**Kinetic shift in the trap: which way, and how far?**

Dear colleague,

Consider a model cation of a deposition precursor gas, held without collisions in your ion trap, which loses one neutral fragment irreversibly. How does its kinetic shift respond if one of these conditions is changed while the others stay fixed?

1. The mean storage time rises from 1 ms to 10 ms.
2. The storage time becomes unlimited.
3. The radiative quenching rate rises from an assumed 100 s⁻¹ to an assumed 1000 s⁻¹.
4. The frequency factor rises from an assumed 10¹⁵ s⁻¹ to an assumed 10¹⁶ s⁻¹.
5. The number of oscillators rises from an assumed 20 to an assumed 30.

The dissociation threshold is an assumed $E_0$ = 3 eV throughout.

## The model

Let $E$ be the internal energy above the ion's vibrational ground level. For cold neutral molecules and threshold photoelectrons, it equals the photon energy minus the ionisation energy. With $s>1$ classical oscillators that share energy statistically, the RRK rate constant is

$$k(E)=\nu\left(1-\frac{E_0}{E}\right)^{s-1},\qquad E>E_0 .$$

Ions are extracted at random with mean storage time $\tau$. A quenching event, with an energy-independent rate constant $k_{\rm rad}$, takes an ion below the reactive range. The two competing exits have the total rate $g=1/\tau+k_{\rm rad}$, so the fraction that dissociates is

$$Y=\int_0^\infty k\,e^{-(k+g)t}\,dt=\frac{k}{k+g}.$$

I define the appearance energy $E_{\rm app}$, on this internal-energy scale, by $Y=1/2$. Hence $k(E_{\rm app})=g$. With $n=s-1$ and $\Lambda=\ln(\nu/g)>0$, this gives

$$E_{\rm app}=\frac{E_0}{1-e^{-\Lambda/n}},\qquad
\Delta=E_{\rm app}-E_0=\frac{E_0}{e^{\Lambda/n}-1}.$$

The shift $\Delta$ vanishes as $s\to1^+$ at fixed $\Lambda$. For large $s$, $E_{\rm app}$ grows as $E_0(s-1)/\Lambda$, in the sense that the ratio of the two tends to 1.

## First, by reasoning

**Storage time.** A longer $\tau$ lets slower dissociation compete, so the shift falls. Quenching does not wait for you, however:

$$\frac{\partial\Lambda}{\partial\ln\tau}=\frac{1}{1+k_{\rm rad}\tau}.$$

Each further increase in $\tau$ therefore raises $\Lambda$ by less than the same factor would without quenching. Unlimited storage leaves $g=k_{\rm rad}$ and the positive intrinsic shift

$$\Delta_{\rm int}=\frac{E_0}{(\nu/k_{\rm rad})^{1/n}-1},\qquad \nu>k_{\rm rad}.$$

**Quenching.** A larger $k_{\rm rad}$ demands faster dissociation, so the shift rises.

**Frequency factor.** A larger $\nu$ speeds dissociation at every $E>E_0$, so the shift falls. Tenfold $\nu$ adds the full $\ln 10$ to $\Lambda$; tenfold $\tau$ adds less because $k_{\rm rad}$ remains. Change 4 must therefore lower the shift more than change 1.

**Oscillators.** More oscillators make it less probable that the critical one holds $E_0$, so the shift rises.

The sizes can be bounded too. Differentiation gives

$$\frac{\partial\Delta}{\partial\Lambda}=-B,\qquad B=\frac{\Delta\,E_{\rm app}}{nE_0}.$$

With $x=\Lambda/n$, the second derivative of $1/(e^x-1)$ is $e^x(e^x+1)/(e^x-1)^3$, which is positive. The curve $\Delta(\Lambda)$ thus lies above its tangent. For changes 1 to 4,

$$\delta\Delta>-B\,\delta\Lambda,$$

with $B$ taken at the starting conditions.

For change 5, write

$$\frac{\Delta}{n}=\frac{E_0}{\Lambda}\,\frac{x}{e^x-1},\qquad \frac{e^x-1}{x}=\int_0^1e^{xu}\,du .$$

The integral increases with $x$, and $x$ falls as $n$ grows. Therefore $\Delta$ grows more than in proportion to $n$, and $\delta\Delta>\Delta\,\delta n/n$.

## Then, by calculation

At the start, $\Lambda$ = 27.5 and $\Delta$ = 0.920 eV, so $E_{\rm app}$ = 3.920 eV. The tangent slope is $-B$, with $B$ = 0.0633 eV per unit of $\Lambda$. The bounds and the full formula give:

| Change | Lower bound on $\delta\Delta$ / eV | Calculated $\delta\Delta$ / eV | New $\Delta$ / eV |
|---|---:|---:|---:|
| 1. Longer storage | -0.108 | -0.101 | 0.820 |
| 2. Unlimited storage | -0.152 | -0.138 | 0.783 |
| 3. Faster quenching | 0.038 | 0.039 | 0.959 |
| 4. Larger frequency factor | -0.146 | -0.133 | 0.788 |
| 5. More oscillators | 0.484 | 0.973 | 1.893 |

All five signs agree with the reasoning, and every calculated change lies above its bound. For a negative entry, this means a smaller decrease than the tangent predicts.

The tenfold storage time already achieves 73.1 % of the reduction that unlimited storage could bring. The remaining 0.783 eV is the intrinsic shift of this model ion: longer storage cannot remove it. To recover $E_0$ from a measured $E_{\rm app}$ in this model, multiply by $1-e^{-\Lambda/n}$, with $k_{\rm rad}$ included in $\Lambda$.

How much of the kinetic shift can longer storage remove? The plot shows $\Delta$ against $\tau$ without quenching and for $k_{\rm rad}$ = 100 s⁻¹ and 1000 s⁻¹, with $E_0$ = 3 eV, $\nu$ = 10¹⁵ s⁻¹ and $s$ = 20 held fixed. Without quenching the shift keeps falling over the whole range, whereas with quenching it levels off, at 0.783 eV for the slower rate and at a higher value for the faster one.

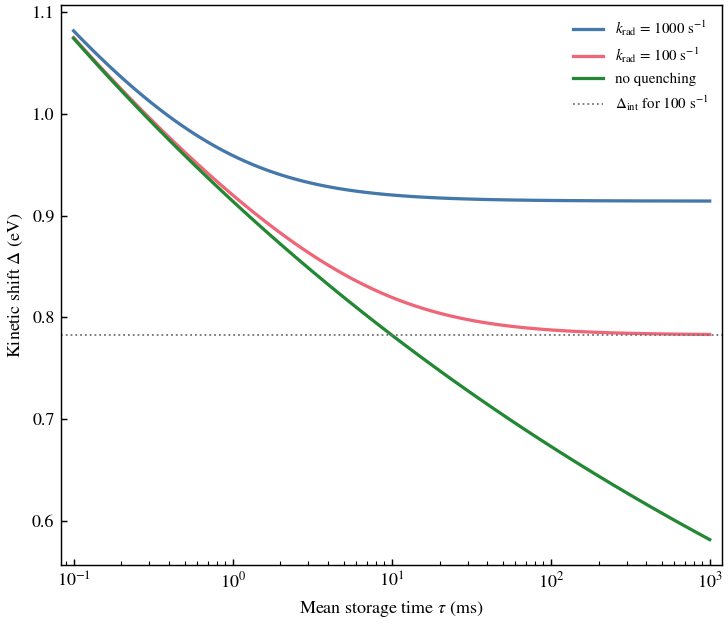

